# Wigner-Seitz estimate of alkali-metal cohesion

**Conventions.** Lengths are in Bohr radii $a_0$ and energies in rydbergs, 1 Ry = 13.606 eV. A free electron of wave number $k$ then has kinetic energy $k^2$, and two electrons at distance $r$ repel with energy $2/r$. The metal has one valence electron per atom and density $n$, and $r_s$ is defined by $\frac{4\pi}{3}r_s^3 n=1$. Energies are per atom. Their zero is the state in which all ions and valence electrons are at rest and infinitely far apart.

**Premises.**

1. The Wigner-Seitz cell of each atom is replaced by a sphere of equal volume, hence of radius $r_s$. The spheres are treated as non-overlapping, and each is neutral.
2. The occupied band is $\varepsilon_k=\varepsilon_0+(m/m^*)k^2$, filled up to $k_F$ with both spins.
3. The Hartree and exchange energies are those of a uniform electron density with plane-wave states.
4. The correlation energy per electron, $\varepsilon_c(r_s)$, is supplied as a separate function.

The goal is the energy $E$ per atom of the metal and from it the cohesive energy, the energy needed to separate the metal into free neutral atoms.

## Problem 1: What fixes the bottom of the band?

(a) Show that the gradient of the $k=0$ state $\psi_0$ vanishes at the centre of each cell face, for a lattice with one atom per cell. State the resulting boundary condition on the sphere.

(b) Apply it to a point ion with potential $-2/r$, at an assumed radius $r_s=$ 4.

(c) Find an upper bound on $\varepsilon_0$ from a constant trial function.

### Solution

(a) The lowest state has no nodes and is non-degenerate. Inversion about an ion maps the crystal onto itself, so $\psi_0(-\mathbf r)=\psi_0(\mathbf r)$. At $k=0$ the state is also lattice periodic. For a lattice vector $\mathbf R$ this gives

$$\psi_0(\mathbf R-\mathbf r)=\psi_0(-\mathbf r)=\psi_0(\mathbf r).$$

Thus $\psi_0$ is even about $\mathbf R/2$, and its gradient vanishes there. The point $\mathbf R/2$ is the centre of the face that bisects $\mathbf R$. Under premise 1 the condition is carried over to the whole surface of the sphere:

$$\psi_0'(r_s)=0 .$$

(b) Set $\varepsilon_0=-\kappa^2$ and $\psi_0=e^{-\kappa r}F(z)$ with $z=2\kappa r$. The radial equation

$$\psi_0''+\frac{2}{r}\psi_0'+\frac{2}{r}\psi_0=\kappa^2\psi_0$$

becomes Kummer's equation

$$zF''+(2-z)F'-\left(1-\frac1\kappa\right)F=0 .$$

Its solution regular at the origin is $F=M(1-1/\kappa,\,2,\,z)$. With $M'(a,b,z)=(a/b)\,M(a+1,b+1,z)$, the boundary condition reads

$$(\kappa-1)\,M\!\left(2-\tfrac1\kappa,3,2\kappa r_s\right)=\kappa\,M\!\left(1-\tfrac1\kappa,2,2\kappa r_s\right).$$

For $\kappa>1$ every coefficient in the series of $F$ is positive, so $\psi_0$ has no node. A nodeless solution that meets the boundary condition is the ground state, because any higher state must be orthogonal to the nodeless ground state and therefore changes sign. The root is $\kappa=$ 1.029, which gives $\varepsilon_0=$ −1.059 Ry.

(c) The ground state minimises

$$\frac{\int(|\nabla\psi|^2+V|\psi|^2)\,d^3r}{\int|\psi|^2\,d^3r}$$

over the sphere with free values at the surface, and $\psi'(r_s)=0$ is the natural boundary condition of this minimum. A constant $\psi$ has no gradient energy. Hence $\varepsilon_0\le\langle V\rangle$, where the average is taken uniformly over the sphere. For the point ion $\langle V\rangle=-3/r_s=$ −0.750 Ry, which lies above the value in (b), as the bound requires.

## Problem 2: What does filling the band cost?

Find $k_F$ and the mean of $(m/m^*)k^2$ over the occupied states.

### Solution

Counting both spins,

$$n=2\int_{k<k_F}\frac{d^3k}{(2\pi)^3}=\frac{k_F^3}{3\pi^2}.$$

Setting this equal to $3/(4\pi r_s^3)$ gives

$$k_F=\left(\frac{9\pi}{4}\right)^{1/3}\frac1{r_s}.$$

The mean of $k^2$ over the Fermi sphere is

$$\frac{\int_0^{k_F}k^4\,dk}{\int_0^{k_F}k^2\,dk}=\frac35k_F^2 .$$

The band-filling energy per electron is therefore

$$\frac{m}{m^*}\frac{A}{r_s^2},\qquad A=\frac35\left(\frac{9\pi}{4}\right)^{2/3},$$

with $A=$ 2.21.

## Problem 3: What do the electrons cost each other?

Find (a) the Hartree energy per cell and (b) the exchange energy per electron.

### Solution

(a) By Gauss's law, a neutral spherical cell produces no field outside itself, so different cells do not interact. What remains is the repulsion within one cell. Build up its uniform electron charge shell by shell. When the radius has reached $r$, the number of electrons inside is $(r/r_s)^3$, and the next shell adds $3r^2dr/r_s^3$. The work is

$$\int_0^{r_s}\frac2r\left(\frac{r}{r_s}\right)^3\frac{3r^2}{r_s^3}\,dr=\frac{6}{5r_s}.$$

(b) Exchange acts between electrons of equal spin. The density matrix of one spin species is

$$\rho(r)=\int_{k<k_F}\frac{d^3k}{(2\pi)^3}e^{i\mathbf k\cdot\mathbf r}=\frac{k_F^3}{2\pi^2}\,\frac{j_1(x)}{x},\qquad x=k_Fr,$$

where $j_1(x)=\sin x/x^2-\cos x/x$. The two spin species together give the exchange energy per volume

$$-\frac12\cdot2\int\frac2r\,\rho(r)^2\,d^3r=-\frac{2k_F^4}{\pi^3}\int_0^\infty\frac{j_1(x)^2}{x}\,dx .$$

With $j_0(x)=\sin x/x$, the relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/x$ yield

$$\frac{d}{dx}\left(j_0^2+j_1^2\right)=-\frac{4j_1^2}{x}.$$

The bracket falls from 1 at $x=0$ to 0 at infinity, so the integral equals $1/4$. Division by $n=k_F^3/(3\pi^2)$ gives, per electron,

$$-\frac{3k_F}{2\pi}=-\frac{C_x}{r_s},\qquad C_x=\frac{3}{2\pi}\left(\frac{9\pi}{4}\right)^{1/3},$$

with $C_x=$ 0.916.

## Problem 4: How do the pieces combine?

Assemble $E$ without counting any interaction twice, and relate it to the cohesive energy and the ionisation energy $I$ of the free atom.

### Solution

The potential that determines $\varepsilon_0$ is that of the ion in its own cell, with no valence-electron repulsion in it. The band energy thus contains the kinetic energy and the electron-ion energy, each once. The electron-electron terms of Problem 3 are added in full:

$$E=\varepsilon_0(r_s)+\frac{m}{m^*}\frac{A}{r_s^2}+\frac{6/5-C_x}{r_s}+\varepsilon_c(r_s).$$

The coefficient of $1/r_s$ is 0.284. It is positive, so Hartree and exchange together raise the energy.

Removing the valence electron from a free atom costs $I$. On the chosen energy scale the atom therefore has energy $-I$, and

$$E_{\rm coh}=-I-E .$$

A positive $E_{\rm coh}$ means that the metal lies below the free atoms.

## Problem 5: What sets the equilibrium density?

Replace the ion by an empty core: $V=0$ for $r<r_c$ and $V=-2/r$ for $r>r_c$, with $r_c<r_s$. Take plane waves and treat $V$ to first order, so that $m^*=m$. Find $E(r_s)$ and, with $\varepsilon_c$ neglected, its minimum.

### Solution

To first order $\varepsilon_0$ is the uniform average of $V$:

$$\varepsilon_0^{(1)}=-\int_{r_c}^{r_s}\frac2r\,\frac{3r^2}{r_s^3}\,dr=-\frac{3}{r_s}+\frac{3r_c^2}{r_s^3}.$$

By Problem 1(c) this is also an upper bound on the $\varepsilon_0$ of this potential. Adding the Hartree term turns $-3/r_s$ into $-9/(5r_s)$, so

$$E=\frac{A}{r_s^2}-\frac{B}{r_s}+\frac{3r_c^2}{r_s^3}+\varepsilon_c,\qquad B=C_x+\frac95,$$

with $B=$ 2.72. Without $\varepsilon_c$,

$$r_s^4\frac{dE}{dr_s}=Br_s^2-2Ar_s-9r_c^2 .$$

This changes from negative to positive at

$$r_s=\frac{A+\sqrt{A^2+9Br_c^2}}{B},$$

which is therefore the minimum. For $r_c=0$ it lies at $r_s=2\frac{A}{B}=$ 1.63, with $E=-\frac{1}{4}\frac{B^2}{A}=$ −0.835 Ry. The root grows with $r_c$: in this model the repulsive core term expands the metal.

## Problem 6: What is the estimate for sodium?

The data are $\varepsilon_0=$ −8.2 eV and $I=$ 5.14 eV. The model takes $\varepsilon_0$ at the assumed radius $r_s=$ 4 of Problem 1 and uses an assumed mass ratio $m/m^*=$ 1. For correlation it assumes

$$\varepsilon_c=-\frac{a}{r_s+b}$$

with assumed parameters $a=$ 0.88 (in Ry $a_0$) and $b=$ 7.8 (in $a_0$).

(a) Find $E_{\rm coh}$.

(b) Identify the terms that bind the metal.

(c) Test whether an empty core fitted to $\varepsilon_0$ has its energy minimum near the assumed $r_s$.

### Solution

(a) The formula of Problem 4 gives:

| Term | Expression | Energy (eV) |
|---|---|---|
| Band bottom | $\varepsilon_0$ | −8.2 |
| Band filling | $(m/m^*)A/r_s^2$ | 1.88 |
| Hartree | $6/(5r_s)$ | 4.08 |
| Exchange | $-C_x/r_s$ | −3.12 |
| Correlation | $-a/(r_s+b)$ | −1.01 |
| Sum | $E$ | −6.37 |

Hence

$E_{\rm coh}=-I-E=$ **1.23 eV per atom**.

Since $\varepsilon_0$ enters $E$ with coefficient 1, a shift of the input $\varepsilon_0$ by $\delta$ changes $E_{\rm coh}$ by $-\delta$.

(b) Group the terms as

$$E_{\rm coh}=(-I-\varepsilon_0)-\frac{m}{m^*}\frac{A}{r_s^2}-\left[\frac{6/5-C_x}{r_s}+\varepsilon_c\right].$$

The band bottom lies 3.06 eV below the atomic level $-I$. Filling the band takes back 1.88 eV. The square bracket is −0.0498 eV, less than a tenth of $E_{\rm coh}$ in magnitude, because correlation nearly cancels the sum of Hartree and exchange.

This cancellation matters. If $\varepsilon_c$ is dropped, the estimate falls to 0.216 eV. The metal is still bound, but correlation supplies more than half of the cohesive energy in this model.

(c) Setting $\varepsilon_0^{(1)}$ equal to the given $\varepsilon_0$ at the assumed radius, with $\varepsilon_0$ expressed in Ry, yields

$$r_c=\sqrt{r_s^2+\frac{\varepsilon_0r_s^3}{3}},$$

so $r_c=$ 1.77. At this radius the energy of Problem 5 coincides with that of Problem 4, because $m^*=m$. With correlation included, the stationary condition is

$$Br_s^2-2Ar_s-9r_c^2+\frac{a\,r_s^4}{(r_s+b)^2}=0 .$$

The left side is negative at $r_s=0$ and tends to $+\infty$. It is convex, since $r_s^2/(r_s+b)$ is positive, increasing and convex and so has a convex square. There is thus one positive root, and it is a minimum of $E$:

$r_s=$ 4.05.

It differs from the assumed radius by 1.2 percent. The fit used the value of $\varepsilon_0$ and no derivative, so the position of the minimum is a separate consistency check. Moving from the assumed radius to the minimum raises $E_{\rm coh}$ by 1.1 meV. Within the model, the assumed density and the estimated cohesion are therefore compatible.

The plot below shows the empty-core energy $E(r_s)$ with and without $\varepsilon_c$, for the core radius held at the fitted $r_c=$ 1.77 and with $m^*=m$, $a=$ 0.88 and $b=$ 7.8. Both curves have their minimum close to the assumed radius. Without correlation the energy dips only slightly below the free-atom level $-I$, while correlation lowers the whole curve and deepens the binding.

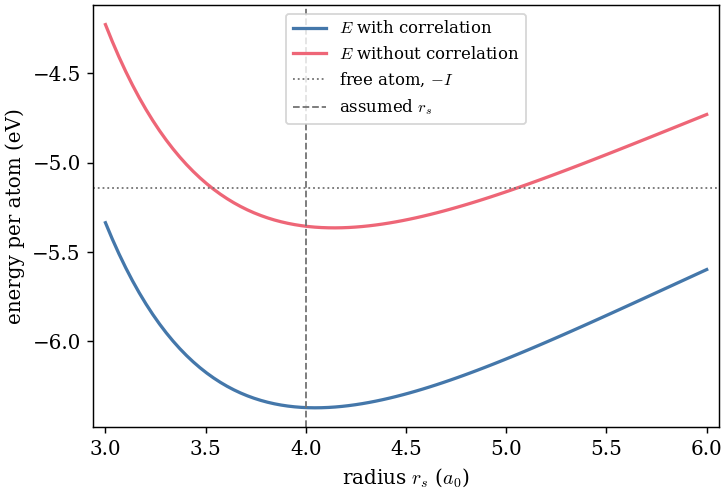

